\section*{Cubic levels in the angular overlap model}

\paragraph{Conventions.} A metal ion at the origin is surrounded by $N$ identical ligands at equal distances. Each ligand shifts the metal $d$ functions by $e_\sigma$, $e_\pi$ or $e_\delta$, according to whether the function has $|m|=0$, $1$ or $2$ about the metal--ligand axis. The shifts of different ligands add, and mixing with metal $s$ and $p$ functions is left out. Energies are counted from the unshifted $d$ level. The coordinate axes are the fourfold axes of the octahedron and the cube, and the $S_4$ axes of the tetrahedron. The symbol $e$ without a subscript denotes the pair $d_{x^2-y^2}, d_{z^2}$, and $t_2$ denotes the triple $d_{xy}, d_{yz}, d_{zx}$; the index $g$ of centrosymmetric complexes is dropped.

\paragraph{Result.} The levels are

\begin{center}
\begin{tabular}{lll}
Array & $E(e)$ & $E(t_2)$\\ \hline
Octahedron & $3e_\sigma+3e_\delta$ & $4e_\pi+2e_\delta$\\
Tetrahedron & $\frac83e_\pi+\frac43e_\delta$ & $\frac43e_\sigma+\frac89e_\pi+\frac{16}{9}e_\delta$\\
Cube & $\frac{16}{3}e_\pi+\frac83e_\delta$ & $\frac83e_\sigma+\frac{16}{9}e_\pi+\frac{32}{9}e_\delta$
\end{tabular}
\end{center}

With $\Delta=E(e)-E(t_2)$ and equal parameters in all three arrays,
\begin{equation}
\Delta_{\rm oct}=3e_\sigma-4e_\pi+e_\delta,\qquad
\Delta_{\rm tet}=-\tfrac49\,\Delta_{\rm oct},\qquad
\Delta_{\rm cube}=-\tfrac89\,\Delta_{\rm oct}.
\label{eq:rule}
\end{equation}
The minus signs state the inversion of the level order. Problems 1 to 3 prove the result; Problems 4 and 5 apply it to Co$^{2+}$ on the eightfold site of CaF$_2$.

\subsection*{Problem 1: one ligand, one orbital}

Show that a real normalised $d$ function can be written with a real symmetric traceless matrix $Q$, $\operatorname{tr}Q^2=1$, and that a ligand in the direction of the unit vector $\mathbf n$ shifts its energy expectation value by $s\,e_\sigma+p\,e_\pi+(1-s-p)\,e_\delta$, where
\begin{equation}
s=\tfrac32(\mathbf n\cdot Q\mathbf n)^2,\qquad
p=2\left[\,|Q\mathbf n|^2-(\mathbf n\cdot Q\mathbf n)^2\right].
\label{eq:weights}
\end{equation}

\paragraph{Solution.} The angular part of a real $d$ function is a quadratic form $\hat{\mathbf r}\cdot Q\hat{\mathbf r}$ with $Q$ symmetric and traceless. The mean of $\hat r_i\hat r_j\hat r_k\hat r_l$ over the sphere is $(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})/15$. For two traceless symmetric matrices $A$ and $B$ this gives
\begin{equation}
\int(\hat{\mathbf r}\cdot A\hat{\mathbf r})(\hat{\mathbf r}\cdot B\hat{\mathbf r})\,d\Omega
=\frac{8\pi}{15}\operatorname{tr}(AB).
\label{eq:inner}
\end{equation}
Hence $\sqrt{15/(8\pi)}\;\hat{\mathbf r}\cdot Q\hat{\mathbf r}$ is normalised when $\operatorname{tr}Q^2=1$, and the overlap of two such functions is the trace of the product of their matrices.

The function with $m=0$ about $\mathbf n$ has the matrix $Q_\sigma=\sqrt{3/2}\,(\mathbf n\mathbf n^{T}-\frac13\mathbf 1)$. Its overlap with $Q$ is $\sqrt{3/2}\;\mathbf n\cdot Q\mathbf n$, because $\operatorname{tr}Q=0$. The square is $s$.

The functions with $|m|=1$ have the matrices $(\mathbf n\mathbf u^{T}+\mathbf u\mathbf n^{T})/\sqrt2$, where $\mathbf u$ runs over two orthonormal vectors perpendicular to $\mathbf n$. Each overlap is $\sqrt2\;\mathbf u\cdot Q\mathbf n$. The two squares add up to twice the squared length of the part of $Q\mathbf n$ perpendicular to $\mathbf n$, which is $p$.

The five functions about $\mathbf n$ form a complete orthonormal set of the $d$ space, so the weight left for $|m|=2$ is $1-s-p$.

\subsection*{Problem 2: averages over the two sets}

Let $\mathbf n=(x,y,z)$ and $q=x^4+y^4+z^4$. Average the shift due to one ligand over the set $e$ and over the set $t_2$.

\paragraph{Solution.} The set $e$ has the matrices $\operatorname{diag}(1,-1,0)/\sqrt2$ and $\operatorname{diag}(-1,-1,2)/\sqrt6$. The set $t_2$ has three matrices, each with two equal off-diagonal elements $1/\sqrt2$ and zeros elsewhere. With $x^2+y^2+z^2=1$ the sums over each set are
\begin{equation}
\begin{aligned}
\sum_{e}(\mathbf n\cdot Q\mathbf n)^2&=q-\tfrac13, & \sum_{e}|Q\mathbf n|^2&=\tfrac23,\\
\sum_{t_2}(\mathbf n\cdot Q\mathbf n)^2&=2(x^2y^2+y^2z^2+z^2x^2)=1-q, & \sum_{t_2}|Q\mathbf n|^2&=1.
\end{aligned}
\label{eq:sums}
\end{equation}
Insertion in \eqref{eq:weights}, followed by division by 2 for $e$ and by 3 for $t_2$, gives the mean shifts
\begin{equation}
\begin{aligned}
\epsilon(e)&=\tfrac{3q-1}{4}\,e_\sigma+(1-q)\,e_\pi+\tfrac{1+q}{4}\,e_\delta,\\
\epsilon(t_2)&=\tfrac{1-q}{2}\,e_\sigma+\tfrac{2q}{3}\,e_\pi+\tfrac{3-q}{6}\,e_\delta.
\end{aligned}
\label{eq:means}
\end{equation}
In each line the three coefficients add up to 1, as the weights of a normalised function must.

\subsection*{Problem 3: the three arrays and the 4/9 rule}

Derive the table of levels and equation \eqref{eq:rule}.

\paragraph{Solution.} The symmetry operations of each array permute its ligands, so the summed ligand operator commutes with them. In $O_h$ and in $T_d$ the sets $e$ and $t_2$ belong to two different irreducible representations. By Schur's lemma the operator does not couple the sets and is a multiple of the identity within each. Each level therefore equals the average over its set. Since all ligands of one array share the same $q$,
\begin{equation}
E(e)=N\epsilon(e),\qquad E(t_2)=N\epsilon(t_2).
\label{eq:levels}
\end{equation}

The octahedron has ligands on the axes: $N=6$ and $q=1$. The tetrahedron has ligands along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$: $N=4$ and $q=\frac13$. The cube adds the four opposite directions: $N=8$ and $q=\frac13$. These values turn \eqref{eq:means} and \eqref{eq:levels} into the table.

Subtraction of the two lines of \eqref{eq:means} gives
\begin{equation}
\Delta=\frac{5N}{12}\left(q-\frac35\right)\left(3e_\sigma-4e_\pi+e_\delta\right).
\label{eq:general}
\end{equation}
The parameters enter all three splittings through the same combination. The geometric factor in front of it is $1$ for the octahedron, $-\frac49$ for the tetrahedron and $-\frac89$ for the cube, which proves \eqref{eq:rule}. The sign changes because $q$ lies above $\frac35$ for ligands on the axes and below it for ligands on the body diagonals.

The two mean shifts cross at $q=\frac35$: the set $e$ lies below $t_2$ at the body-diagonal end, $q=\frac13$, and above it at the axial end, $q=1$. The curves show $\epsilon(e)$ and $\epsilon(t_2)$ from \eqref{eq:means} for one ligand, with the assumed parameters $e_\sigma=450$~meV, $e_\pi=100$~meV and $e_\delta=10$~meV held fixed.

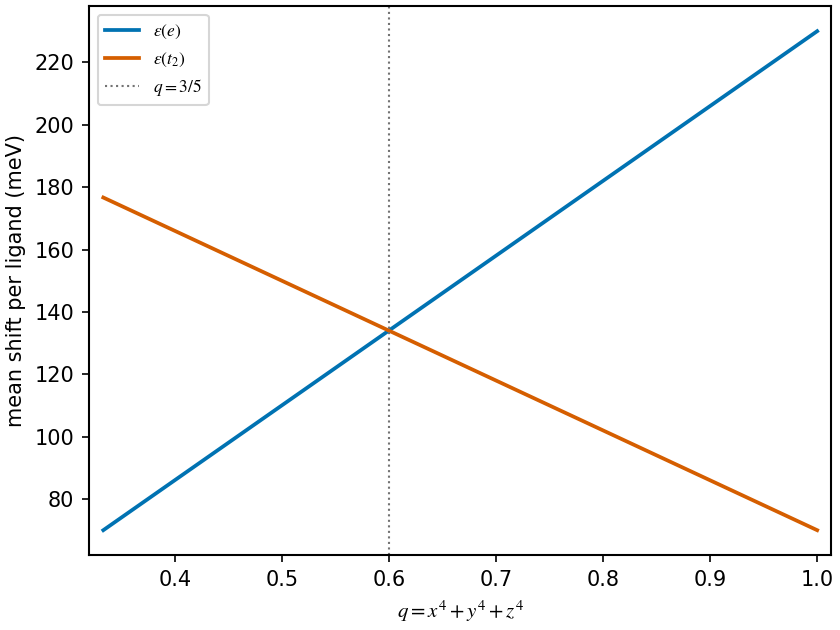

\subsection*{Problem 4: levels of Co$^{2+}$ in CaF$_2$}

Co$^{2+}$ replaces Ca$^{2+}$ in fluorite, and the model keeps the fluoride ions at their lattice positions. The lattice constant is $a=5.466$~\AA{} (compiled value, R\aa{}sander 2015). The parameters are assumed for a model CoF$_6$ octahedron with an assumed Co--F distance $d_0=2.05$~\AA: $e_\sigma=450$~meV, $e_\pi=100$~meV and $e_\delta=10$~meV. All three are assumed to vary with distance as $d^{-k}$ with $k=5$. Find the cube levels and compare their splitting with that of the model octahedron.

\paragraph{Solution.} The eight fluoride ions lie at $\frac a4(\pm1,\pm1,\pm1)$ from the cation site, so that
\begin{equation}
d=\frac{\sqrt3}{4}\,a=2.37\ \text{\AA}.
\label{eq:distance}
\end{equation}
Each parameter is multiplied by $(d_0/d)^k=0.487$. This gives $e_\sigma=219$~meV, $e_\pi=48.7$~meV and $e_\delta=4.87$~meV at the distance $d$. The cube row of the table yields
\begin{equation}
E(e)=273\ \text{meV},\qquad E(t_2)=689\ \text{meV},
\label{eq:colevels}
\end{equation}
and hence $\Delta_{\rm cube}=-416$~meV: the pair $e$ lies below the triple $t_2$.

The model octahedron at $d_0$ has $\Delta_{\rm oct}=960$~meV. The common distance law gives
\begin{equation}
\frac{\Delta_{\rm cube}(d)}{\Delta_{\rm oct}(d_0)}=-\frac89\left(\frac{d_0}{d}\right)^{k}=-0.433.
\label{eq:ratio}
\end{equation}
The factor $\frac89$ comes from the geometry at equal parameters; the second factor carries the change of distance. The energies are those of the model with its assumed parameters.

\subsection*{Problem 5: filling the levels with seven electrons}

Find the filling of the cube levels by the seven $d$ electrons of Co$^{2+}$ that has the lowest sum of orbital energies. Compare its stabilisation, relative to seven electrons at the mean $d$ level, with that of a high-spin octahedral ion with the same parameters.

\paragraph{Solution.} Four electrons fill the lower pair and three enter the triple, which gives $e^4t_2^3$. The three electrons in $t_2$ can occupy different orbitals with parallel spins. The total spin is then $S=\frac32$, the largest value for seven electrons in five orbitals. The filling of lowest orbital energy thus permits the largest spin.

The mean level is $\bar E=[2E(e)+3E(t_2)]/5$, so that
\begin{equation}
E(e)-\bar E=\tfrac35\Delta,\qquad E(t_2)-\bar E=-\tfrac25\Delta.
\label{eq:mean}
\end{equation}
For the cube the orbital energy relative to the mean is
\begin{equation}
4\cdot\tfrac35\Delta_{\rm cube}-3\cdot\tfrac25\Delta_{\rm cube}
=\tfrac65\Delta_{\rm cube}=-499\ \text{meV}.
\label{eq:stab}
\end{equation}
With $\Delta_{\rm oct}>0$, the high-spin octahedral ion has the filling $t_2^5e^2$ and the relative energy $-\frac45\Delta_{\rm oct}$. For equal parameters \eqref{eq:rule} gives
\begin{equation}
\frac{\frac65\Delta_{\rm cube}}{-\frac45\Delta_{\rm oct}}
=\frac65\cdot\frac89\cdot\frac54=\frac43.
\label{eq:fourthirds}
\end{equation}
The cube has the smaller splitting, yet it stabilises the seven electrons more strongly relative to their mean level, because four of them occupy the pair that lies $\frac35|\Delta_{\rm cube}|$ below that mean.